\section*{Quantum noise in travelling-wave second-harmonic generation}

A fundamental wave at angular frequency $\omega$ passes once through a phase-matched crystal and drives its harmonic at $2\omega$. The problems below lead from the coupled field equations to the amplitude noise of both outputs, and then to a doubler at 90\,\% conversion.

\textbf{Conventions.}
\begin{itemize}
\item $a(x,t)$ and $b(x,t)$ are the field operators of fundamental and harmonic at depth $x$. The time $t$ is measured in the frame that moves with the light, and both waves have the same group velocity.
\item The fields are normalised to photon flux: $a^\dagger a$ and $b^\dagger b$ count photons per second, and $[a(x,t),a^\dagger(x,t')]=[b(x,t),b^\dagger(x,t')]=\delta(t-t')$.
\item The quadratures of a fluctuation $\delta a$ are $X=\delta a+\delta a^\dagger$ and $Y=-i(\delta a-\delta a^\dagger)$. The index 1 marks the fundamental, the index 2 the harmonic.
\item A variance $V$ is defined by $\langle X(t)X(t')\rangle=V\,\delta(t-t')$. Vacuum and coherent light have $V=1$.
\item The crystal is lossless. The input is a coherent fundamental of constant flux $N$, with vacuum at $2\omega$.
\end{itemize}

\section*{Problem 1: the mean fields}

Propagation is generated by
\begin{equation}
G=\frac g2\int dt\,\bigl(a^2b^\dagger-a^{\dagger2}b\bigr),\qquad \frac{\partial a}{\partial x}=[a,G],\qquad \frac{\partial b}{\partial x}=[b,G],
\label{gen}
\end{equation}
with a real coupling $g>0$; the phase of $b$ is chosen so that $g$ is real. Find the field equations and the mean fields.

\textbf{Solution.} The commutators give $[a,a^{\dagger2}]\to2a^\dagger$ and $[b,b^\dagger]\to1$ at equal times under the integral, hence
\begin{equation}
\frac{\partial a}{\partial x}=-g\,a^\dagger b,\qquad \frac{\partial b}{\partial x}=\frac g2\,a^2 .
\label{field}
\end{equation}
One harmonic photon replaces two fundamental photons, so $a^\dagger a+2b^\dagger b$ does not change with $x$. This suggests the scaled mean fields $u_1,u_2$ and the scaled depth $z$:
\begin{equation}
\langle a\rangle=\sqrt N\,u_1,\qquad \langle b\rangle=\sqrt{N/2}\;u_2,\qquad z=g\sqrt{N/2}\;x .
\label{scale}
\end{equation}
Replace the operators in \eqref{field} by their means. With a prime for $d/dz$,
\begin{equation}
u_1'=-u_1u_2,\qquad u_2'=u_1^2,\qquad u_1(0)=1,\quad u_2(0)=0 .
\label{mean}
\end{equation}
The sum $u_1^2+u_2^2=1$ is conserved, so $u_2'=1-u_2^2$ and
\begin{equation}
u_1=\operatorname{sech}z,\qquad u_2=\tanh z .
\label{sech}
\end{equation}
A harmonic photon carries twice the energy of a fundamental photon. The harmonic power is therefore $2\hbar\omega\,(N/2)u_2^2=\hbar\omega N u_2^2$, and the fraction of power converted is $\eta=\tanh^2z$.

\section*{Problem 2: linear equations for the noise}

Write $a=\langle a\rangle+\delta a$ and $b=\langle b\rangle+\delta b$. Keep first-order terms and find the equations for the quadratures.

\textbf{Solution.} To first order, \eqref{field} becomes
\begin{equation}
\frac{\partial\,\delta a}{\partial x}=-g\bigl(\langle a\rangle\,\delta b+\langle b\rangle\,\delta a^\dagger\bigr),\qquad
\frac{\partial\,\delta b}{\partial x}=g\,\langle a\rangle\,\delta a .
\end{equation}
The dropped products are $g\,\delta a^\dagger\delta b$ and $g\,\delta a^2/2$. Each has a kept partner, $g\langle a\rangle\delta b$ or $g\langle a\rangle\delta a$, and is smaller than it by a factor of order $\delta a/\langle a\rangle$. The premise of the linear theory is that this ratio is small; Problem 7 checks it.

Division by $g\sqrt{N/2}$ gives
\begin{equation}
\delta a'=-\sqrt2\,u_1\,\delta b-u_2\,\delta a^\dagger,\qquad \delta b'=\sqrt2\,u_1\,\delta a .
\end{equation}
Adding and subtracting the adjoint equations separates amplitude from phase:
\begin{align}
X_1'&=-u_2X_1-\sqrt2\,u_1X_2, & X_2'&=\sqrt2\,u_1X_1, \label{amp}\\
Y_1'&=+u_2Y_1-\sqrt2\,u_1Y_2, & Y_2'&=\sqrt2\,u_1Y_1. \label{pha}
\end{align}
The two pairs differ in the sign of the $u_2$ term. The harmonic acts on the fundamental as the pump of a parametric amplifier: it damps $X_1$ and amplifies $Y_1$.

\section*{Problem 3: solving for the amplitudes}

Solve \eqref{amp} without integrating it, by using a family of mean-field solutions.

\textbf{Solution.} For any constants $A$ and $k$, the functions
\begin{equation}
u_1=A\operatorname{sech}(Az+k),\qquad u_2=A\tanh(Az+k)
\label{family}
\end{equation}
satisfy the differential equations in \eqref{mean}. The difference between two neighbouring members solves the linearised equations. Differentiate with respect to $A$ and $k$, then set $A=1$, $k=0$:
\begin{align}
\partial_A:&\quad \bigl(\delta u_1,\delta u_2\bigr)=\bigl(\operatorname{sech}z\,(1-z\tanh z),\ \tanh z+z\operatorname{sech}^2z\bigr),\\
\partial_k:&\quad \bigl(\delta u_1,\delta u_2\bigr)=\bigl(-\operatorname{sech}z\tanh z,\ \operatorname{sech}^2z\bigr).
\end{align}
By \eqref{scale}, a change of the means corresponds to $X_1:X_2=\delta u_1:\delta u_2/\sqrt2$. At $z=0$ the first solution is then $(X_1,X_2)=(1,0)$. The second, multiplied by $\sqrt2$, is $(0,1)$. Linear superposition gives
\begin{equation}
\begin{pmatrix}X_1(z)\\X_2(z)\end{pmatrix}=M\begin{pmatrix}X_1(0)\\X_2(0)\end{pmatrix},\quad
M=\begin{pmatrix}\operatorname{sech}z\,(1-z\tanh z)&-\sqrt2\operatorname{sech}z\tanh z\\[2pt]
\dfrac{\tanh z+z\operatorname{sech}^2z}{\sqrt2}&\operatorname{sech}^2z\end{pmatrix}.
\label{M}
\end{equation}
The first column carries the noise of the incoming fundamental, the second the vacuum noise that enters at $2\omega$.

\textbf{Check by photon counting.} The conserved flux $a^\dagger a+2b^\dagger b$ has the first-order fluctuation $\sqrt N\,(u_1X_1+\sqrt2\,u_2X_2)$. Inserting \eqref{M} gives
\begin{equation}
u_1X_1(z)+\sqrt2\,u_2X_2(z)=X_1(0),
\label{cons}
\end{equation}
as conservation demands.

\section*{Problem 4: the amplitude variances}

Find $V_1$ and $V_2$, their behaviour at small $z$, and their limits.

\textbf{Solution.} The two inputs are independent and have unit variance. Each output variance is the sum of squares along a row of $M$:
\begin{align}
V_1&=\operatorname{sech}^2z\,\bigl[(1-z\tanh z)^2+2\tanh^2z\bigr],\label{V1}\\
V_2&=\operatorname{sech}^4z+\tfrac12\bigl(\tanh z+z\operatorname{sech}^2z\bigr)^2.\label{V2}
\end{align}

\emph{Small $z$.} Expansion gives
\begin{equation}
V_1=1-z^2+O(z^4),\qquad V_2=1-\tfrac13z^4+O(z^6).
\end{equation}
Since $\eta=z^2+O(z^4)$, the squeezing of the fundamental starts linearly in the conversion and that of the harmonic quadratically.

\emph{Large $z$.} The factor $\operatorname{sech}^2z$ falls exponentially while the bracket in \eqref{V1} grows as $z^2$. Hence $V_1\to0$ and $V_2\to\frac12$. In these limits $N$ goes to infinity first, at fixed $z$, so that the linear theory holds at each $z$.

The value $\frac12$ follows from counting. At full conversion the harmonic flux is half the input flux. Its noise power is then $N/4$, while coherent light of flux $N/2$ has $N/2$.

\emph{$V_2$ approaches its limit from above.} By \eqref{amp}, $V_2'=2\sqrt2\,u_1C$, where $C$ is the covariance of $X_1$ and $X_2$. With $s=\operatorname{sech}z$ and $t=\tanh z$, \eqref{M} gives
\begin{equation}
C=\frac{s}{\sqrt2}\Bigl[-(1-2s^2)(z-t)-z^2t\,s^2\Bigr].
\label{C}
\end{equation}
For $s^2\le\frac12$ and $z>0$ neither term is positive and the second is negative. For $s^2>\frac12$ use $z-t\le z^2t$. This inequality holds at $z=0$, and the derivatives of its two sides obey $t^2\le2zt+z^2s^2$ because $t\le z$. The first term is then at most $(2s^2-1)z^2t$, which is smaller than $s^2z^2t$. So $C<0$ for all $z>0$, and $V_2$ falls steadily from 1 towards $\frac12$. At finite $z$ the harmonic keeps more than half of the vacuum noise.

\section*{Problem 5: conversion and detection}

Express the variances by the conversion $\eta$. Then find what a photodiode of quantum efficiency $q$ records.

\textbf{Solution.} With $\tanh z=\sqrt\eta$ and $\operatorname{sech}^2z=1-\eta$,
\begin{align}
V_1&=(1-\eta)\bigl[(1-\sqrt\eta\,\operatorname{artanh}\sqrt\eta)^2+2\eta\bigr],\label{V1eta}\\
V_2&=(1-\eta)^2+\tfrac12\bigl[\sqrt\eta+(1-\eta)\operatorname{artanh}\sqrt\eta\bigr]^2.\label{V2eta}
\end{align}

\begin{center}
\begin{tabular}{ccc}
$\eta$ (\%) & $V_1$ & $V_2$\\ \hline
50 & 0.571 & 0.909\\
70 & 0.420 & 0.810\\
90 & 0.233 & 0.649\\
99 & 0.0589 & 0.525
\end{tabular}
\end{center}

The flux fluctuation of the fundamental is $\delta(a^\dagger a)=\langle a\rangle X_1$ to first order. Its noise power is $\langle a\rangle^2V_1$, against $\langle a\rangle^2$ for coherent light of the same flux. An ideal photodiode thus measures $V_1$ directly as the ratio of photocurrent noise to shot noise. The same holds for the harmonic and $V_2$.

The conversion $\eta$ is the only parameter varied in the plot of $V_1$ and $V_2$, which holds for a coherent input, a lossless crystal and ideal detection. Both variances fall from the shot-noise level 1, and the fundamental is the more strongly squeezed output at every conversion above zero. Towards full conversion $V_1$ drops steeply to 0, while $V_2$ approaches $\frac12$ from above.

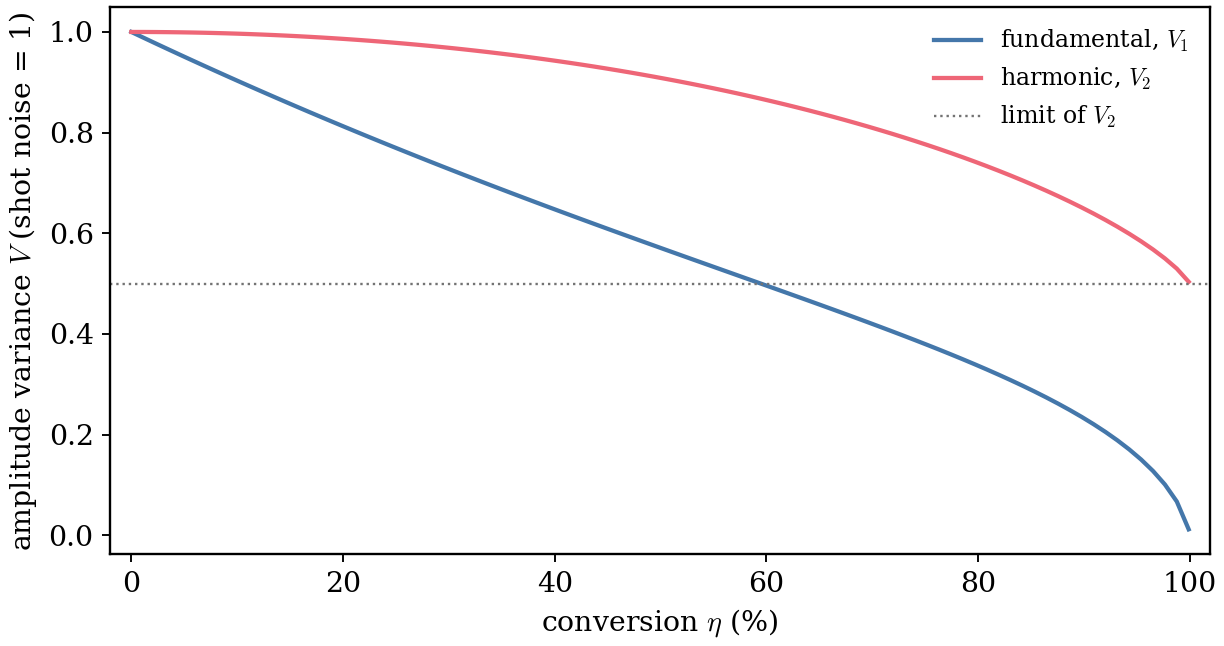

A photodiode of efficiency $q$ acts as a beam splitter of transmission $q$ in front of an ideal one. It mixes in vacuum, $X\to\sqrt q\,X+\sqrt{1-q}\,X_{\rm vac}$, so
\begin{equation}
V_{\rm det}=1-q+q\,V .
\label{det}
\end{equation}

\section*{Problem 6: the phase quadratures}

Find the variances $W_1$ and $W_2$ of $Y_1$ and $Y_2$.

\textbf{Solution.} Propagation preserves the commutators $[X_j(t),Y_k(t')]=2i\,\delta_{jk}\,\delta(t-t')$. If $Y(z)=K\,Y(0)$, this requires $KM^{T}=1$. From \eqref{M}, $\det M=\operatorname{sech}z$, and inversion gives
\begin{equation}
K=\begin{pmatrix}\operatorname{sech}z&-\dfrac{\sinh z+z\operatorname{sech}z}{\sqrt2}\\[6pt]
\sqrt2\tanh z&1-z\tanh z\end{pmatrix}.
\label{K}
\end{equation}
This matrix also solves \eqref{pha}. The sums of squares along its rows are
\begin{equation}
W_1=\frac{V_2}{\operatorname{sech}^2z},\qquad W_2=\frac{V_1}{\operatorname{sech}^2z}.
\label{W}
\end{equation}
Since $V_2>\frac12$, the phase noise $W_1$ of the fundamental grows without bound as its mean field is depleted. This growth limits how far the linear theory reaches at finite $N$.

\section*{Problem 7: a doubler for 1064 nm at 90\,\% conversion}

Consider a model waveguide of the periodically poled KTP (PPKTP) kind that converts 1064 nm light to 532 nm. The following parameters are assumed:
\begin{itemize}
\item low-depletion efficiency $\epsilon=P_2/(P_{\rm in}^2L^2)=$ 1 W$^{-1}$cm$^{-2}$, with $P_2$ the harmonic and $P_{\rm in}$ the input power;
\item length $L=$ 2 cm;
\item photodiode efficiency $q=$ 85\,\% at both wavelengths;
\item a cut-off $B=$ 10¹² Hz for the sidebands that take part, each with the variances found above.
\end{itemize}
Quasi-phase-matching enters through $\epsilon$, and the conventions at the top of the page apply. Find the input power, the noise of both outputs, and whether the linear theory is consistent.

\textbf{Solution.}

\emph{Operating point.} The required depth is $z=\operatorname{artanh}\sqrt\eta=$ 1.818. At low depletion $P_2/P_{\rm in}=z^2$, so $z^2=\epsilon P_{\rm in}L^2$ and
\begin{equation}
P_{\rm in}=\frac{z^2}{\epsilon L^2}.
\end{equation}
This is 0.827 W. The guide emits 0.744 W of harmonic and 0.0827 W of remaining fundamental.

\emph{Noise.} Equations \eqref{V1} and \eqref{V2} give each variance as a sum of two contributions. The last two columns follow from \eqref{det}.

\begin{center}
\begin{tabular}{lccccc}
Output & from input at $\omega$ & from vacuum at $2\omega$ & $V$ & $V_{\rm det}$ & $V_{\rm det}$ (dB)\\ \hline
fundamental & 0.0526 & 0.180 & 0.233 & 0.348 & -4.59\\
harmonic & 0.639 & 0.0100 & 0.649 & 0.702 & -1.54
\end{tabular}
\end{center}

Before detection losses the squeezing levels are -6.33 dB for the fundamental and -1.88 dB for the harmonic. The weak remaining fundamental is the more strongly squeezed output. Most of its noise comes from the vacuum that entered at $2\omega$; most of the harmonic's noise comes from the incoming fundamental.

\emph{Consistency.} The input flux is $N=P_{\rm in}/\hbar\omega=$ 4.43 × 10¹⁸ s$^{-1}$. Sidebands up to $B$ on both sides of the carrier give the fluctuation a mean square $2B(V_1+W_1)/4$. Relative to the mean flux $N\operatorname{sech}^2z$ this is
\begin{equation}
r(z)=\frac{B}{2N}\,\frac{V_1+W_1}{\operatorname{sech}^2z}.
\end{equation}
Two bounds cover the whole length of the guide:
\begin{itemize}
\item By \eqref{V1}, $V_1/\operatorname{sech}^2z=(1-z\tanh z)^2+2\tanh^2z$. Here $z\tanh z$ rises from 0 to 1.73, which is below 2, so this term is at most 3.
\item By \eqref{W}, $W_1/\operatorname{sech}^2z=1+\frac12(\sinh z\cosh z+z)^2$. It increases with $z$ and reaches 64.9 at the output.
\end{itemize}
Hence $r\le$ 7.7 × 10⁻⁶ everywhere in the guide, and the root-mean-square ratio of $\delta a$ to $\langle a\rangle$ is at most 0.0028. The dropped products are smaller than their kept partners by a factor of this order, so the linear theory is consistent for the model.

\emph{Result.} At 90\,\% conversion the model doubler delivers amplitude noise of 0.233 in the fundamental and 0.649 in the harmonic, in units of the shot noise of each beam. The two variances depend on the conversion alone; the assumed $\epsilon$ and $L$ set the power at which that conversion is reached.